# When can I use the Boltzmann formula for the electronic gain of a stacking fault?

**Question:** I have an n-type crystal whose stacking faults trap electrons, which lowers the fault energy. How do I decide from a plot like this whether the linear formula will do, or whether I need the full Fermi-Dirac integral?

**Answer:** Fix two things first: the error you can accept from the simpler formula, and the lowest temperature you care about. Then panel (b) gives you a maximum density. The plot is for a model crystal with flat bands, in which the fault binds a two-dimensional electron band 0.25 eV below the bulk conduction edge. "Gain" is the resulting drop in fault energy per area.

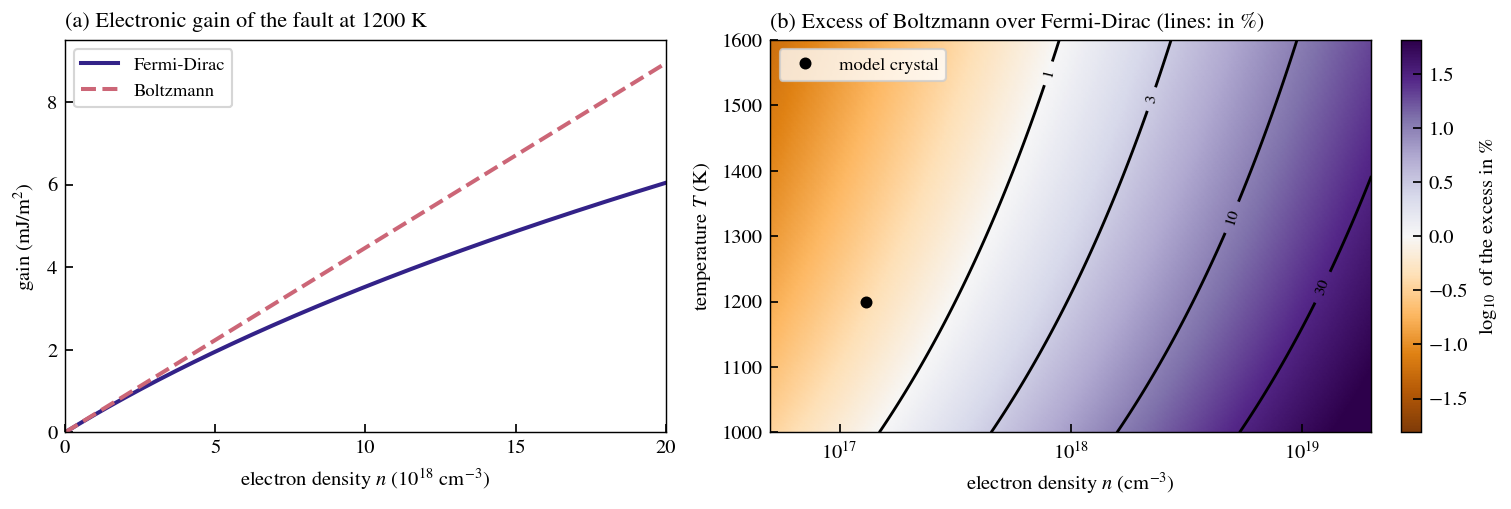

Choose the black line for your tolerance, follow it to your lowest temperature, and read the density below. Everywhere to the left, Boltzmann matches Fermi-Dirac within that tolerance. For 1% over the whole range of 1000–1600 K, the limit is about $1.5\times10^{17}$ cm⁻³, set at the bottom edge. The black dot passes this test: move it straight down to 1000 K and it still doesn't cross the line. If you can live with 10%, the same reading on the next-but-one line gains you about a factor of ten in density.

The lines lean to the right because the controlling quantity is

$$z=\frac{n}{N_c(T)}\,e^{E_b/kT},$$

with $n$ the bulk electron density, $N_c$ the effective density of states of the conduction band and $E_b=0.25$ eV. The Boltzmann gain is proportional to $z$, and for small $z$ its relative excess is simply $z/4$. Heating lowers $z$ at fixed $n$.

Try it at $10^{18}$ cm⁻³ and 1200 K. There $N_c=8.8\times10^{19}$ cm⁻³ and the exponential is 11.2, so $z\approx0.13$ and the excess is about 3%. Find that point in panel (b) and see which line it sits on.

**Which number do you need, though?** The percentages refer to the gain. If you want the net fault energy, use panel (a). At $10^{19}$ cm⁻³, Boltzmann overstates the gain by more than a quarter, but the vertical distance between the curves is only about 1 mJ/m². The fault costs 29.6 mJ/m² before the gain is subtracted, so the model's net energy is about 26 mJ/m², and the linear formula puts it too low by only about 4%.

**What don't the lines test?** Trapped electrons charge the fault and bend the bands upwards there. Even at the black dot, for a relative permittivity near 10, the barrier is roughly $0.4\,kT$ and removes about a third of the trapped electrons. So 1% is the price of choosing Boltzmann, not the accuracy of the gain. The density limit survives, on the cautious side, because the barrier lowers $z$ at the fault. For the gain itself, add Poisson's equation, whichever statistics you choose.

Run time: the calculation behind this needed 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
